# Kinetic balance in gapped graphene: band parameters from a collapsed Ritz level

## Problem

Gapped graphene on boron nitride is modelled by one valley of a two-dimensional Dirac operator without spin,

$$H=\begin{pmatrix}\Delta+V & v\,\Pi^\dagger\\ v\,\Pi & -\Delta+V\end{pmatrix},\qquad \Pi=\pi_x+i\pi_y .\tag{1}$$

Here $2\Delta>0$ is the gap, $v>0$ the band velocity, $V(x,y)$ a bounded real potential, and $\boldsymbol\pi=\mathbf p+e\mathbf A$ the kinetic momentum of an electron of charge $-e$. Energies are counted from the middle of the gap, and the band mass is $m=\Delta/v^2$. The upper component is called large and the lower one small. The velocity $v$ takes the place of the speed of light, and $\Pi$ that of $\boldsymbol\sigma\cdot\mathbf p$.

In a Ritz calculation the large component is expanded in orthonormal functions $\varphi_1,\dots,\varphi_{n_L}$, which span a space $L$. The small component is expanded in orthonormal functions $\chi_1,\dots,\chi_{n_S}$, which span a space $S$. All these functions are smooth, decay rapidly and do not depend on $v$.

Three such calculations are run with $V=0$ in a uniform perpendicular field $B>0$, in the gauge $\mathbf A=\tfrac12B(-y,x)$. With $r^2=x^2+y^2$, they use the normalised functions

$$f_a=\frac{e^{-r^2/2a^2}}{\sqrt\pi\,a},\qquad h_a=\frac{x+iy}{a}\,f_a .$$

The space $L$ is spanned by $f_a$, whose width follows the field according to $a^2=2\hbar/eB$. The space $S$ is spanned by $f_b$ and $h_b$, whose width $b$ is the same in all runs and has not been recorded. The table gives the two upper eigenvalues of the resulting $3\times3$ matrix. The values are made for this exercise and are rounded to the nearest 0.1 meV.

| Run $i$ | Field $B_i$ (T) | Highest eigenvalue $E_i$ (meV) | Middle eigenvalue (meV) |
|---|---|---|---|
| 1 | 0.1 | 20.4 | −17.0 |
| 2 | 0.4 | 26.0 | −17.0 |
| 3 | 1.6 | 23.4 | −17.0 |

**(a)** For general $L$, $S$ and $V$, find the limit of the Ritz problem as $v\to\infty$ at fixed $m$.

**(b)** Compare its kinetic matrix with the true one, and state what follows for the levels.

**(c)** Find the eigenvalues for the basis of the three runs, and the lowest positive level of $H$.

**(d)** Infer $\Delta$, $b$, $v$ and $m$ from runs 1 and 3.

**(e)** Carry the rounding errors through to these parameters, and use run 2 as a control.

**(f)** Determine how far the Ritz level has fallen, whether a larger $v$ restores it, and how the basis can be repaired.

## Solution

### (a) The limit of large velocity

Let $\mathbf c$ and $\mathbf d$ be the coefficient vectors of the large and small components. Let $V_L$ and $V_S$ be the matrices of $V$ in the two spaces, and put $W_{ji}=\langle\chi_j|\Pi|\varphi_i\rangle$. With the energy $\varepsilon=E-\Delta$ counted from the upper band edge, and with $\Delta=mv^2$, the Ritz equations are

$$(V_L-\varepsilon)\,\mathbf c+vW^\dagger\mathbf d=0,\qquad vW\mathbf c+(V_S-2mv^2-\varepsilon)\,\mathbf d=0 .\tag{2}$$

For bounded $\varepsilon$ and sufficiently large $v$ the matrix $2mv^2+\varepsilon-V_S$ is invertible. The second equation then gives $\mathbf d=v\,(2mv^2+\varepsilon-V_S)^{-1}W\mathbf c$, and the first becomes

$$\left[V_L+\frac1{2m}\,W^\dagger\left(1+\frac{\varepsilon-V_S}{2mv^2}\right)^{-1}W\right]\mathbf c=\varepsilon\,\mathbf c .\tag{3}$$

As $v\to\infty$, the matrix in round brackets tends to the unit matrix, uniformly on bounded sets of complex $\varepsilon$. The limiting problem is

$$(V_L+T_S)\,\mathbf c=\varepsilon\,\mathbf c,\qquad T_S=\frac{W^\dagger W}{2m}.$$

The sum over $j$ in $W^\dagger W$ builds the orthogonal projector $P_S=\sum_j|\chi_j\rangle\langle\chi_j|$ onto the small-component space. The kinetic matrix is therefore

$$\boxed{(T_S)_{ik}=\frac{1}{2m}\,\langle\varphi_i|\Pi^\dagger P_S\,\Pi|\varphi_k\rangle .}\tag{4}$$

To count the levels, factor the characteristic determinant of (2) into $\det(V_S-2mv^2-\varepsilon)$ and the determinant belonging to (3). After division by $(-2mv^2)^{n_S}$ it converges to $\det(V_L+T_S-\varepsilon)$, uniformly on bounded sets. By Hurwitz's theorem on the zeros of analytic functions, $n_L$ eigenvalues converge to those of $V_L+T_S$, counted with multiplicity. By the min–max principle, the lowest $n_S$ eigenvalues do not exceed the largest eigenvalue of $V_S-2mv^2$, so they go to $-\infty$.

### (b) The inequality and the balance condition

Eliminating the small component from the operator equation itself, and taking the same limit, gives the Schrödinger operator $H_0=\Pi^\dagger\Pi/2m+V$. Its kinetic matrix in $L$, the true one, is

$$T_{ik}=\frac1{2m}\,\langle\varphi_i|\Pi^\dagger\Pi|\varphi_k\rangle .$$

Take any $u=\sum_i c_i\varphi_i$. Since $1-P_S$ is an orthogonal projector,

$$\mathbf c^\dagger(T-T_S)\,\mathbf c=\frac1{2m}\,\big\|(1-P_S)\,\Pi u\big\|^2\ge0 .\tag{5}$$

Thus $T_S$ is never above $T$ as a quadratic form. The two matrices are equal if and only if the norm in (5) vanishes for every $u$ in $L$, that is,

$$\boxed{T_S=T\iff \Pi L\subseteq S .}\tag{6}$$

This is the condition of **kinetic balance**. The argument uses nothing about $\Pi$ except its adjoint, so it holds equally with $\boldsymbol\sigma\cdot\mathbf p$ acting on two-component functions in three dimensions.

Number the eigenvalues in ascending order. Write $\varepsilon_k^S$ for those of $V_L+T_S$, $\varepsilon_k^L$ for those of $V_L+T$, and $\varepsilon_k$ for the min–max levels of $H_0$. The min–max principle, applied once with (5) and once to the restriction of $H_0$ to $L$, gives

$$\varepsilon_k^S\le\varepsilon_k^L,\qquad \varepsilon_k\le\varepsilon_k^L .\tag{7}$$

With balance, $\varepsilon_k^S=\varepsilon_k^L$, and the limiting Ritz levels are upper bounds to the true ones. Without balance,

$$\sum_k\left(\varepsilon_k^L-\varepsilon_k^S\right)=\operatorname{tr}(T-T_S)>0,$$

so at least one level lies strictly below its balanced value.

The inequalities (7) do not order $\varepsilon_k^S$ and $\varepsilon_k$. An incomplete $L$ raises a level, a deficient $S$ lowers it, and part (c) shows that either effect can prevail. The fall of a Ritz level below the true one is called **variational collapse**. In the extreme case $\Pi u$ is orthogonal to $S$, and $u$ is assigned no kinetic energy at all. Such a function exists whenever $n_S<n_L$, because $W$ then has a null vector.

For $V=0$ the matrix $T_S$ also determines the levels at finite $v$. If $E\ne-\Delta$, the second of equations (2) gives $\mathbf d=vW\mathbf c/(E+\Delta)$, and the first gives $(E^2-\Delta^2)\,\mathbf c=v^2W^\dagger W\mathbf c=2\Delta\,T_S\,\mathbf c$. Each eigenvalue $t$ of $T_S$ therefore belongs to a positive Ritz level

$$E=\sqrt{\Delta^2+2\Delta t},\qquad t=\frac{E^2-\Delta^2}{2\Delta}.\tag{8}$$

Equation (8) allows the kinetic matrix to be read from the data without taking a limit.

### (c) The levels in a magnetic field

In the stated gauge,

$$\Pi=-i\hbar(\partial_x+i\partial_y)+\tfrac{i}{2}eB\,(x+iy),\qquad \Pi^\dagger=-i\hbar(\partial_x-i\partial_y)-\tfrac{i}{2}eB\,(x-iy),$$

and these operators obey $\Pi^\dagger\Pi=\Pi\,\Pi^\dagger+2\hbar eB$. Leave the width $a$ free for the moment and put $q=eBa^2/2\hbar$. Differentiation gives

$$\Pi f_a=\frac{i\hbar}{a}(1+q)\,h_a,\qquad \Pi^\dagger f_a=\frac{i\hbar}{a^2}(1-q)(x-iy)\,f_a .\tag{9}$$

**The true level.** Because $\Pi\,\Pi^\dagger$ is non-negative, $\Pi^\dagger\Pi\ge2\hbar eB$. By (9) this bound is reached by $f_a$ with $q=1$. The lowest level of $H_0$ at $V=0$ is thus $\hbar\omega_c$, where $\omega_c=eB/m$. The elimination that led to (8) applies to the operator as well, so the lowest positive level of $H$ is

$$E_H=\sqrt{\Delta^2+2\Delta\,\hbar\omega_c}=\sqrt{\Delta^2+2\hbar ev^2B}.\tag{10}$$

**The Ritz level.** According to (9), balance requires $h_a$ to lie in $S$. Its overlap with $f_b$ vanishes on integration over the polar angle. Its overlap with $h_b$ is

$$s=\frac{2}{a^2b^2}\int_0^\infty r^3\,e^{-r^2(a^{-2}+b^{-2})/2}\,dr=\frac{4\xi}{(1+\xi)^2},\qquad \xi=\frac{b^2}{a^2}.\tag{11}$$

Since $1-s=(1-\xi)^2/(1+\xi)^2$, the overlap is below 1 unless $b=a$. The two kinetic matrices are single numbers,

$$T=\hbar\omega_c\,\frac{(1+q)^2}{4q},\qquad T_S=s^2\,T .\tag{12}$$

The choice $q=4$, $\xi=2$ gives $T_S=(10/9)^2\,\hbar\omega_c$, so an unbalanced basis can leave a level above the true one. The three runs have $q=1$. For them $T=\hbar\omega_c$, and every mismatch of the widths puts $T_S$ below the true level.

In the order $f_a$ (large), $f_b$, $h_b$ (small), the Ritz matrix of the runs is

$$\begin{pmatrix}\Delta&0&-ivw\\0&-\Delta&0\\ivw&0&-\Delta\end{pmatrix},\qquad w=s\sqrt{2\hbar eB}.$$

Its eigenvalues are $-E$, $-\Delta$ and $E$ in ascending order, with $E^2=\Delta^2+v^2w^2$. Define the field $B_0=2\hbar/eb^2$ at which the two widths coincide, so that $\xi=B/B_0$. Then

$$D\equiv E^2-\Delta^2=2\hbar ev^2B\,s^2=\frac{32\,\hbar ev^2B_0^2\,B^3}{(B_0+B)^4}.\tag{13}$$

### (d) Inversion

The middle eigenvalue gives $\Delta$ = 17.0 meV, and hence a gap of 34.0 meV. Runs 1 and 3 then yield $D_1$ = 127.2 meV² and $D_3$ = 258.6 meV². By (8), their kinetic matrices are 3.74 meV and 7.60 meV.

A single run fixes the product $sv$ and cannot separate its factors. In the ratio of two runs $v$ cancels, and the fourth root of (13) gives

$$\rho\equiv\left(\frac{B_3}{B_1}\right)^{3/4}\left(\frac{D_1}{D_3}\right)^{1/4}=\frac{B_0+B_3}{B_0+B_1}.\tag{14}$$

As $B_0$ goes from 0 to $\infty$, the right side falls strictly from $B_3/B_1$ to 1. A positive solution therefore exists if and only if $1<\rho<B_3/B_1$, and it is unique. The data give $\rho$ = 6.699 and $B_3/B_1$ = 16, which meets the condition. The parameters follow in turn:

$$B_0=\frac{B_3-\rho B_1}{\rho-1},\qquad b=\sqrt{\frac{2\hbar}{eB_0}},\qquad v=\frac1{s_1}\sqrt{\frac{D_1}{2\hbar eB_1}},\qquad m=\frac{\Delta}{v^2}.\tag{15}$$

Here $s_1$ is the overlap (11) at $\xi=B_1/B_0$. Numerically, $B_0$ = 0.1632 T and $s_1$ = 0.9424. It follows that $b$ = 89.8 nm, $v$ = 1043 km/s and $m$ = 0.00275 $m_e$, where $m_e$ is the free-electron mass. These are the parameters of the model (1) and of its basis.

### (e) Propagation of the errors

Take the fields as free of error. Treat the rounding errors of different eigenvalues as independent and uniformly distributed over one rounding step $\delta_0$. Each then has the standard deviation $\sigma=\delta_0/\sqrt{12}$ = 0.029 meV. The middle eigenvalue is the same number in all runs, so it counts as one datum, and its error enters every $D_i$. All results of this part are of first order in the errors.

The relative error of $D_i$ is

$$\eta_i\equiv\delta\ln D_i=\frac{2\,(E_i\,\delta E_i-\Delta\,\delta\Delta)}{D_i}.\tag{16}$$

From (11), $d\ln s/d\ln\xi=(1-\xi)/(1+\xi)$, and at fixed field $\xi$ is proportional to $b^2$. The logarithmic differential of (13) is therefore

$$\eta_i=2\,\delta\ln v-4g_i\,\delta\ln b,\qquad g_i=\frac{B_i-B_0}{B_i+B_0}.\tag{17}$$

Solving the two equations for runs 1 and 3 gives

$$\delta\ln b=\frac{\eta_1-\eta_3}{4(g_3-g_1)},\qquad \delta\ln v=\frac{g_3\eta_1-g_1\eta_3}{2(g_3-g_1)},\qquad \delta\ln m=\frac{\delta\Delta}{\Delta}-2\,\delta\ln v .\tag{18}$$

The denominator contains

$$g_3-g_1=\frac{2B_0\,(B_3-B_1)}{(B_3+B_0)(B_1+B_0)} .$$

It tends to zero when the two fields merge, and also when both move far above or far below $B_0$. The inversion is ill-conditioned in those limits. The present fields lie on opposite sides of $B_0$, with $g_1$ = −0.240 and $g_3$ = 0.815.

Inserting (16) into (18) writes each relative error as $k_\Delta\,\delta\Delta+k_1\,\delta E_1+k_3\,\delta E_3$. The two terms in $\delta\Delta$ must be added before squaring, because they stem from the same datum. The relative standard deviation is $\sigma\,(k_\Delta^2+k_1^2+k_3^2)^{1/2}$. The largest relative error that rounding permits is $\tfrac12\delta_0\,(|k_\Delta|+|k_1|+|k_3|)$.

| Parameter | $k_\Delta$ (%/meV) | $k_1$ (%/meV) | $k_3$ (%/meV) | Standard deviation (%) | Largest error (%) |
|---|---|---|---|---|---|
| $b$ | -3.22 | 7.60 | -4.29 | 0.27 | 0.76 |
| $v$ | -11.82 | 12.39 | 2.06 | 0.50 | 1.31 |
| $m$ | 29.53 | -24.78 | -4.12 | 1.12 | 2.92 |

With one standard deviation, the result is:

- $\Delta$ = (17.00 ± 0.03) meV
- $b$ = (89.82 ± 0.24) nm
- $v$ = (1043 ± 5) km/s
- $m$ = (0.00275 ± 0.00003) $m_e$

The errors of $\Delta$ and $E_1$ each contribute more to the uncertainty of $v$ than the error of $E_3$ does. By (18), run 3 would drop out of $\delta\ln v$ altogether for $B_1=B_0$, where the overlap is stationary in $b$. The covariance of $\ln b$ and $\ln v$ is $\sigma^2$ times the scalar product of their rows of coefficients, which gives a correlation coefficient of 0.77.

**Control.** The value $E_2$ has not been used so far. Equation (13) with the inferred parameters predicts $\hat E_2$ = 26.02 meV. With $\hat D_2=\hat E_2^2-\Delta^2$, equations (16) and (17) give the error of this prediction as

$$\hat E_2\,\delta\hat E_2=\Delta\,\delta\Delta+\hat D_2\,(\delta\ln v-2g_2\,\delta\ln b).\tag{19}$$

By (18), the coefficients of $\delta\Delta$, $\delta E_1$ and $\delta E_3$ in $\delta\hat E_2$ are −0.706, 0.895 and 0.845. The residual $E_2-\hat E_2$ also contains the independent rounding error of $E_2$, so its standard deviation is 0.050 meV. The residual itself is -0.02 meV, smaller in magnitude than one standard deviation. Run 2 is consistent with the inferred parameters.

### (f) Size of the collapse and its repair

The true levels follow from (10). The table compares them with the data. It also lists the apparent velocity $v_{\rm app}=\sqrt{D/2\hbar eB}$, which would be inferred from a single run if its basis were taken to be balanced.

| Run | Retained kinetic fraction $s^2$ | Ritz level (meV) | True level $E_H$ (meV) | $v_{\rm app}$ (km/s) |
|---|---|---|---|---|
| 1 | 0.888 | 20.4 | 20.8 | 983 |
| 2 | 0.678 | 26.0 | 29.4 | 857 |
| 3 | 0.113 | 23.4 | 50.8 | 350 |

All three Ritz levels lie between $\Delta$ and $E_H$, where $H$ has no level. The error of the true level obeys $E_H\,\delta E_H=\Delta\,\delta\Delta+2\hbar ev^2B\,\delta\ln v$. For run 3 this gives a standard deviation of 0.22 meV. The Ritz level lies 27.4 meV too low, which is more than a hundred times as much.

By (13), $v_{\rm app}=sv$, so ignoring the imbalance underestimates the velocity. Even in run 1 the bias $1-s_1$ is 5.8 %. It exceeds the relative standard deviation of $v_{\rm app}$, which follows from $\delta\ln v_{\rm app}=\eta_1/2$ and is 0.60 %.

At fixed $b$, equation (13) makes $D$ proportional to $\xi^3/(1+\xi)^4$. Its logarithmic derivative $3/\xi-4/(1+\xi)$ vanishes at $\xi=3$. The Ritz level therefore peaks at $B=3B_0$ = 0.49 T and sinks back to $\Delta$ as $B\to\infty$, whereas $E_H$ increases without bound. This accounts for $E_3<E_2$ in the data, an order that (10) excludes for a balanced basis.

The field $B$ runs along a logarithmic axis in the figure, which compares the Ritz level (13) and the three runs with the true level (10) at fixed $\Delta$ = 17.0 meV, $v$ = 1043 km/s and $b$ = 89.8 nm. The curves touch at $B_0$ = 0.163 T, where $a=b$ and the basis is balanced. On either side the Ritz level lies too low, and beyond $3B_0$ it turns back towards the band edge while the true level keeps rising.

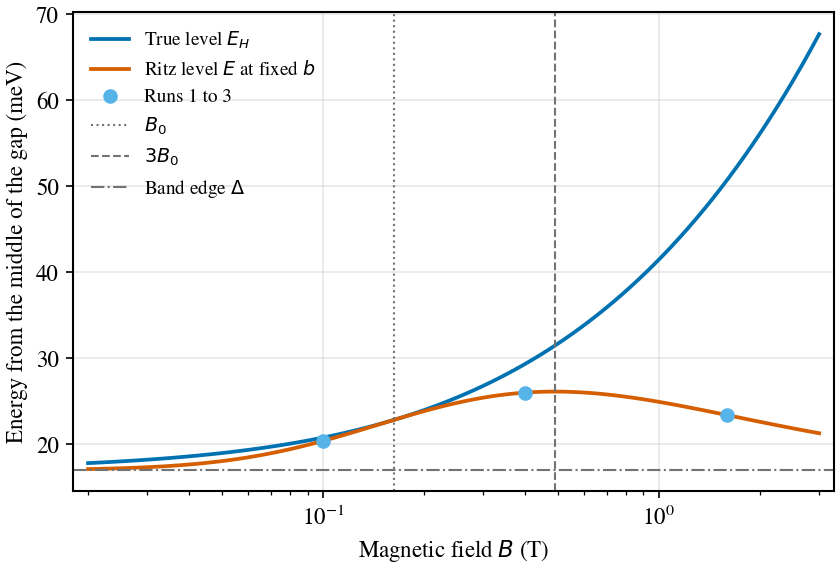

**Larger velocity.** Replace $v$ by $\lambda v$ at fixed $m$, field and basis. Then $\Delta$ becomes $\lambda^2\Delta$, while $T$ and $T_S$ are unchanged. By (8), the level counted from the band edge is

$$\varepsilon(\lambda)=\sqrt{\lambda^4\Delta^2+2\lambda^2\Delta\,t}-\lambda^2\Delta\;\longrightarrow\;t\qquad(\lambda\to\infty),\tag{20}$$

with $t=T_S$ for the Ritz level and $t=\hbar\omega_c$ for the true one. For run 3 the values are:

| $\lambda$ | Ritz $\varepsilon$ (meV) | True $\varepsilon$ (meV) | Ratio |
|---|---|---|---|
| 1 | 6.40 | 33.8 | 0.189 |
| 3 | 7.42 | 56.8 | 0.131 |
| 10 | 7.59 | 66.1 | 0.115 |
| $\infty$ | 7.60 | 67.4 | 0.113 |

The ratio tends to $s_3^2$, the fraction of $\|\Pi f_a\|^2$ that survives the projection in (4). A larger velocity does not restore the level.

**Repair.** Add $h_a$ to the small-component space at each field and orthonormalise, or choose $b=a$. By (9) the space $S$ then contains $\Pi f_a$, and (6) and (12) give $T_S=T=\hbar\omega_c$. Equation (8) then coincides with (10) for every $v$, and the highest eigenvalue of run 3 moves from 23.4 meV to the true level of the model, 50.8 meV.